# Why CIS gives the wrong dimension for an intersection with its own reference state

Two electronic states of a molecule with $F$ internal coordinates meet on a set of geometries called the seam. This guide counts the dimension of that set twice: for two roots of one configuration interaction matrix, and for the Hartree–Fock (HF) state and a root of configuration interaction with singles (CIS). The counts differ by one. At each **Predict**, stop and answer before reading on.

## 1. Premises and conventions

- The electronic Hamiltonian $H(\mathbf R)$ is real and depends smoothly on the internal coordinates $\mathbf R$. Orbitals are real unless stated otherwise.
- $\Phi$ is an unrestricted HF determinant: its energy is stationary under rotations between occupied orbitals $i,j$ and virtual orbitals $a,b$ of the same spin. It need not be a minimum.
- CIS diagonalises $H$ in the space of $\Phi$ and all its spin-conserving single excitations $\Phi_i^a$.
- $E_0=\langle\Phi|H|\Phi\rangle$, and
$$A_{ai,bj}=\langle\Phi_i^a|H|\Phi_j^b\rangle-E_0\delta_{ab}\delta_{ij},\qquad B_{ai,bj}=\langle\Phi_{ij}^{ab}|H|\Phi\rangle .$$
- For H$_3$, with three electrons, the two states are the reference with $M_S=1/2$ and the first CIS root.

## 2. Two roots of one matrix

Suppose two eigenvalues of a smooth real symmetric matrix meet at $\mathbf R_0$, apart from all others. The projector onto this pair is then smooth near $\mathbf R_0$. Projecting the two eigenvectors of $\mathbf R_0$ and orthonormalising them gives a smooth basis, in which the pair is described by
$$\begin{pmatrix} e+d & w\\ w& e-d\end{pmatrix},\qquad \text{gap}=2\sqrt{d^2+w^2}.$$

**Predict.** How many equations must $\mathbf R$ satisfy for the gap to vanish?

Two: $d(\mathbf R)=0$ and $w(\mathbf R)=0$. If $\nabla d$ and $\nabla w$ are linearly independent at $\mathbf R_0$, the implicit function theorem makes the solution set a smooth manifold of dimension $F-2$. The two gradients span the branching plane, in which the gap opens linearly in every direction.

## 3. What Brillouin's theorem does to the matrix

Rotate one occupied orbital into one virtual orbital through
$$|\Phi(\eta)\rangle=e^{\eta\kappa}|\Phi\rangle,\qquad \kappa=a_a^\dagger a_i-a_i^\dagger a_a .$$
Since $\kappa|\Phi\rangle=|\Phi_i^a\rangle$ and all quantities are real,
$$\frac{dE}{d\eta}\Big|_{0}=2\langle\Phi_i^a|H|\Phi\rangle .$$
Stationarity sets this to zero for every single excitation in the CIS space. The CIS matrix is therefore
$$\mathbf H_{\rm CIS}=E_0\mathbf 1+\begin{pmatrix}0&\mathbf 0^{T}\\ \mathbf 0&\mathbf A\end{pmatrix}.$$
Its roots are $E_0$ and $E_0+\omega_k$, where $\omega_k$ are the eigenvalues of $\mathbf A$. The reference meets the first CIS root where
$$\omega_1(\mathbf R)=0 .$$

**Predict.** This is one equation. Does it follow at once that the seam has dimension $F-1$?

It does not. Take a single particle in two orbitals, with one-particle matrix entries $d,w$ as in Section 2. The lower eigenvector is the HF state and the upper one is the single excitation. Their coupling is zero at every geometry, yet $\omega_1=2\sqrt{d^2+w^2}$, which again needs two conditions. The function $\omega_1$ touches zero without crossing it, because the HF orbital is not a smooth function of $\mathbf R$ there.

So one more ingredient is needed: the HF solution must continue smoothly through the degeneracy.

## 4. When the HF solution is smooth

Let $X=\sum_{ai}x_{ai}a_a^\dagger a_i$ with real $x_{ai}$, and rotate all orbitals by $e^{X-X^\dagger}$. Because $X^\dagger|\Phi\rangle=0$ and $X^\dagger X|\Phi\rangle=|x|^2|\Phi\rangle$,
$$e^{X-X^\dagger}|\Phi\rangle=\left(1-\tfrac12|x|^2\right)|\Phi\rangle+X|\Phi\rangle+\tfrac12X^2|\Phi\rangle+O(x^3).$$
The first-order energy vanishes by Brillouin's theorem. The second-order terms are $\langle X\Phi|H|X\Phi\rangle-|x|^2E_0$, which is $x^T\mathbf A x$, and $\langle\Phi|H|X^2\Phi\rangle$, which is $x^T\mathbf Bx$. Thus
$$E(x)=E_0+x^T(\mathbf A+\mathbf B)x+O(x^3).$$

**Predict.** Which matrix decides whether the HF orbitals vary smoothly with $\mathbf R$?

The HF equations are $\partial E/\partial x=0$, and their derivative with respect to $x$ is $2(\mathbf A+\mathbf B)$. If $\mathbf A+\mathbf B$ is nonsingular at $\mathbf R_0$, the implicit function theorem supplies a unique smooth HF solution near $\mathbf R_0$, continuing the one at $\mathbf R_0$. The degeneracy, in contrast, makes $\mathbf A$ singular. When $\mathbf B\neq0$ the two properties can hold together. In the one-particle example $\mathbf B=0$, so they cannot.

**Result.** Let the following hold at $\mathbf R_0$:

1. $\mathbf A+\mathbf B$ is nonsingular;
2. zero is a simple eigenvalue of $\mathbf A$, and it is the lowest one;
3. $\nabla\omega_1\neq0$.

Then the HF solution is smooth by condition 1, and $\omega_1$ is smooth by condition 2. By condition 3, $\omega_1=0$ defines a smooth hypersurface. The seam between the reference and the first CIS root has dimension $F-1$ near $\mathbf R_0$. The gap opens linearly along one direction, $\nabla\omega_1$, and there is no two-dimensional branching plane.

## 5. Where on the HF energy surface the seam lies

**Predict.** Can $\Phi$ be a local energy minimum at such a point?

Replace the real $x$ by $iy$ with real $y$. Then $X^2$ changes sign relative to the real case, so the second-order energy is $y^T(\mathbf A-\mathbf B)y$. For the null vector $x_0$ of $\mathbf A$,
$$0=2x_0^T\mathbf Ax_0=x_0^T(\mathbf A+\mathbf B)x_0+x_0^T(\mathbf A-\mathbf B)x_0 .$$
If the two terms are nonzero, one of them is negative. If both are zero, $\mathbf A+\mathbf B$ cannot be positive semidefinite, because a semidefinite form that vanishes on $x_0$ would give $(\mathbf A+\mathbf B)x_0=0$, against condition 1. Either way some orbital rotation, real or imaginary, lowers the energy. The regular seam of Section 4 therefore lies on the smooth continuation of an HF solution that is not a minimum.

## 6. Which intersections keep the right dimension

**Two CIS roots.** On a smooth HF solution, in smooth orbital bases, both roots belong to the smooth matrix $\mathbf A(\mathbf R)$. Brillouin's theorem concerns couplings to $\Phi$ and removes no element between two single excitations. Section 2 applies: two conditions, and dimension $F-2$ when their gradients are independent.

**Spin-flip CIS.** Here the reference has higher $M_S$, and both target states are combinations of single excitations that turn an $\alpha$ electron into a $\beta$ electron. The reference is not one of the target states. Both targets are roots of one matrix, so Section 2 applies again.

## 7. A model of H$_3$

Put one orthonormal orbital on each atom. The Hamiltonian contains hopping $-t_{ij}$ between atoms and a repulsion $U$ between two electrons on the same atom. Let
$$t_{ij}=t_0e^{-(r_{ij}-r_0)/\ell},$$
where $t_0$, $U$ and $\ell$ are assumed parameters. The three distances $r_{ij}$ are the internal coordinates, so $F=3$. A nuclear repulsion would shift all states equally and is left out of the energies.

With two $\alpha$ electrons and one $\beta$ electron in three orbitals, it is shorter to follow the single empty $\alpha$ orbital. Let $h$ be this hole orbital and $u$ the occupied $\beta$ orbital, both real unit vectors. Let $T_{ij}=-t_{ij}$ and $T_{ii}=0$.

**Predict.** With what sign does the hole hop?

For $\alpha$ electrons $c_i^\dagger c_j=\delta_{ij}-c_jc_i^\dagger$, so the hole carries $-T$. The occupation of site $i$ is one minus its hole occupation. In the nine product states $|i\rangle_{\rm hole}|j\rangle_\beta$ the full Hamiltonian is
$$\mathbf H=U\mathbf 1-T\otimes\mathbf 1+\mathbf 1\otimes T-U\sum_i|ii\rangle\langle ii| .$$
A determinant is a product $|h\rangle|u\rangle$, with energy
$$E(h,u)=U-h^TTh+u^TTu-U\sum_i h_i^2u_i^2 .$$

### The HF solution in an isosceles triangle

Let $t_{12}=\tau$ and $t_{13}=t_{23}=t$. Use
$$b=\tfrac{1}{\sqrt2}(1,-1,0),\quad a=\tfrac1{\sqrt2}(1,1,0),\quad c=(0,0,1).$$
Choose the solution with $h=b$. Exchange of atoms 1 and 2 makes energy derivatives towards $a$ and $c$ vanish, so $b$ is stationary. The $\beta$ electron then sees $T-U\,{\rm diag}(\tfrac12,\tfrac12,0)$, which in the basis $a,c$ is
$$\begin{pmatrix}-\tau-U/2&-\sqrt2\,t\\-\sqrt2\,t&0\end{pmatrix}.$$
With $m=(\tau+U/2)/2$ and $s=\sqrt{m^2+2t^2}$, its lower eigenvector is
$$u=a\cos\theta+c\sin\theta,\qquad \cos^2\theta=\tfrac12\left(1+\frac ms\right),\qquad \varepsilon_u=-m-s .$$

### The CIS matrix

There are four single excitations: $|a\rangle|u\rangle$, $|c\rangle|u\rangle$, $|b\rangle|b\rangle$ and $|b\rangle|v\rangle$, where $v=-a\sin\theta+c\cos\theta$.

**Predict.** Which of them separates from the others by symmetry?

The last one. Exchange of atoms 1 and 2 changes the sign of $|b\rangle|v\rangle$ and leaves the other three products unchanged. Its excitation energy is $2s>0$. The remaining block is
$$\mathbf A_3=\begin{pmatrix}2\tau&\sqrt2\,t&-\tfrac12U\cos\theta\\ \sqrt2\,t&A_{22}&0\\-\tfrac12U\cos\theta&0&A_{33}\end{pmatrix},$$
$$A_{22}=\tau+U\left(\tfrac32\cos^2\theta-1\right),\qquad A_{33}=\tau-\tfrac U2-\varepsilon_u .$$
The element between the first and third states comes from the on-site term: $-U\sum_i a_ib_iu_ib_i=-\tfrac12U\cos\theta$. The element between the second and third is zero because $b$ vanishes on atom 3.

The condition for a zero root is
$$\det\mathbf A_3=A_{33}(2\tau A_{22}-2t^2)-\tfrac14U^2\cos^2\theta\,A_{22}=0. \tag{1}$$

**Predict.** How does $\mathbf A+\mathbf B$ differ from $\mathbf A$ here?

A double excitation must change both $h$ and $u$, so $\mathbf B$ has entries only between hole and $\beta$ excitations. For real orbitals these equal the entries of $\mathbf A$ in the same places. The element $-\tfrac12U\cos\theta$ is doubled, and its square grows fourfold. Using equation (1),
$$\det(\mathbf A+\mathbf B)_3=\left(\tfrac14-1\right)U^2\cos^2\theta\,A_{22}=-\tfrac34U^2\cos^2\theta\,A_{22}. \tag{2}$$
For $U\neq0$ and $A_{22}>0$ this is negative. Condition 1 of Section 4 is then met at the degeneracy, and a real orbital rotation lowers the HF energy.

### Spin-flip CIS in the same model

Start from three $\alpha$ electrons, which fill all three orbitals. Removing an $\alpha$ electron from orbital $i$ and adding a $\beta$ electron in orbital $j$ gives exactly the product state $|i\rangle_{\rm hole}|j\rangle_\beta$. All nine states appear. In this model spin-flip CIS is therefore full configuration interaction.

At an equilateral triangle, let the lowest pair of states belong to the two-dimensional representation $E$. Write $\delta_1,\delta_2,\delta_3$ for small changes of $t_{23},t_{13},t_{12}$. To first order each change contributes a $2\times2$ matrix whose $(d,w)$ part is a plane vector $\delta_k\mathbf p_k$. A cyclic permutation of the atoms rotates the pair by a third of a turn. It therefore carries the vectors $\mathbf p_k$ into one another by rotations of a third of a turn, up to sense. They have equal length $p$, and $\mathbf p_k\cdot\mathbf p_l=-p^2/2$ for $k\ne l$. Hence
$$\text{gap}=2p\sqrt{\delta_1^2+\delta_2^2+\delta_3^2-\delta_1\delta_2-\delta_1\delta_3-\delta_2\delta_3}. \tag{3}$$

**Predict.** For which small distortions does this vanish?

For $\delta_1=\delta_2=\delta_3$, since the radicand is half the sum of the squared differences. If $p\neq0$, the $\mathbf p_k$ span a plane. The seam is then locally the line of equilateral triangles, of dimension $F-2=1$, with a two-dimensional branching plane.

## 8. Numerical illustration: H$_3$ near the equilateral geometry

Take the assumed values $t_0=$ 4 eV, $U=$ 8 eV and $\ell=$ 0.5 Å. Fix the two legs at $r_{13}=r_{23}=r_0=$ 1 Å and vary the base $r_{12}$. Then $t=t_0$, and equation (1) has one unknown, $q=\tau/t_0$. The root is
$$q_s=0.9321,\qquad r_{12}=r_0-\ell\ln q_s=1.035\ \text{Å}.$$

The table follows the HF solution with $h=b$. A negative $\omega_1$ means that the CIS root lies below the reference.

| $r_{12}$ (Å) | $\omega_1$ from CIS (eV) | gap from spin-flip CIS (eV) |
|---|---|---|
| 1 | 0.435 | 0 |
| 1.035 | 0 | 0.399 |
| 1.1 | −0.732 | 1.06 |

CIS places its degeneracy away from the equilateral triangle, at a geometry where full configuration interaction in the same orbitals has a finite gap.

How does each method approach its degeneracy as the base changes? The plot shows $\omega_1$ from CIS and the gap from spin-flip CIS against $r_{12}$, with both legs fixed at 1 Å, $t_0=$ 4 eV, $U=$ 8 eV and $\ell=$ 0.5 Å. The CIS curve passes smoothly through zero and changes sign, whereas the spin-flip gap closes in a kink at the equilateral triangle and opens again on both sides.

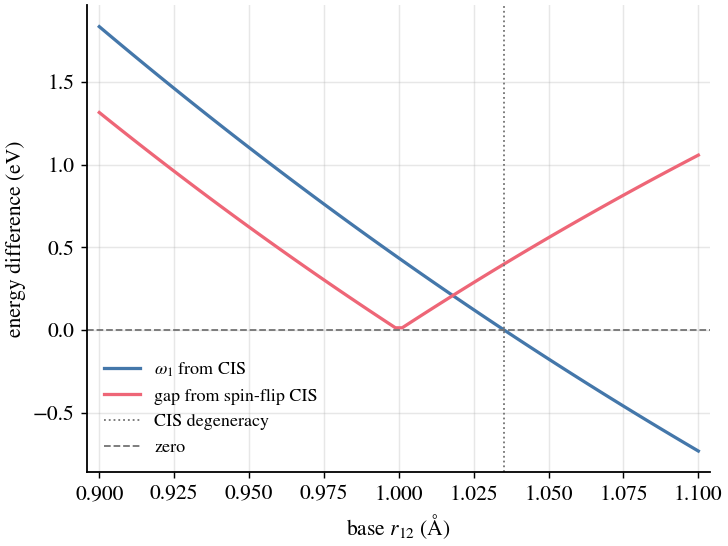

**Predict.** The crossing was found in an isosceles triangle, where symmetry alone forbids the coupling. What shows that it persists in triangles with three different sides?

The three conditions of Section 4, checked at the crossing:

1. The lowest two eigenvalues of $(\mathbf A+\mathbf B)_3$ are −1.54 eV and 7.21 eV. None is zero and one is negative, as equation (2) requires. The separated excitation contributes the positive value $2s$.
2. The other two roots of $\mathbf A_3$ are 8.76 eV and 14.2 eV, and $2s$ is positive as well. Zero is thus a simple eigenvalue and the lowest one.
3. From $\det\mathbf A_3=\omega_1\omega_2\omega_3$, differentiation at $\omega_1=0$ gives
$$\frac{\partial\omega_1}{\partial r_{12}}=\frac{1}{\omega_2\omega_3}\,\frac{\partial\det\mathbf A_3}{\partial r_{12}}=−12.0\ \text{eV/Å},$$
which is not zero.

The seam is therefore a surface in the three-dimensional space of distances. Exchange of atoms 1 and 2 leaves $\omega_1$ unchanged, so its derivative along $r_{13}=r_0+\epsilon$, $r_{23}=r_0-\epsilon$ vanishes at $\epsilon=0$. For small $\epsilon$ the surface contains scalene triangles with these legs and a base of 1.035 Å $+\,O(\epsilon^2)$. No symmetry forbids a coupling there; Brillouin's theorem does.

For spin-flip CIS, lengthening the base from the equilateral triangle opens the gap at an initial rate of $2pt_0/\ell=$ 11.8 eV/Å, so $p\neq0$. Equation (3) then leaves a line of degeneracies. For these three internal coordinates, the intersection of CIS with its own reference is a surface of dimension $F-1=2$, while the spin-flip intersection is a line of dimension $F-2=1$.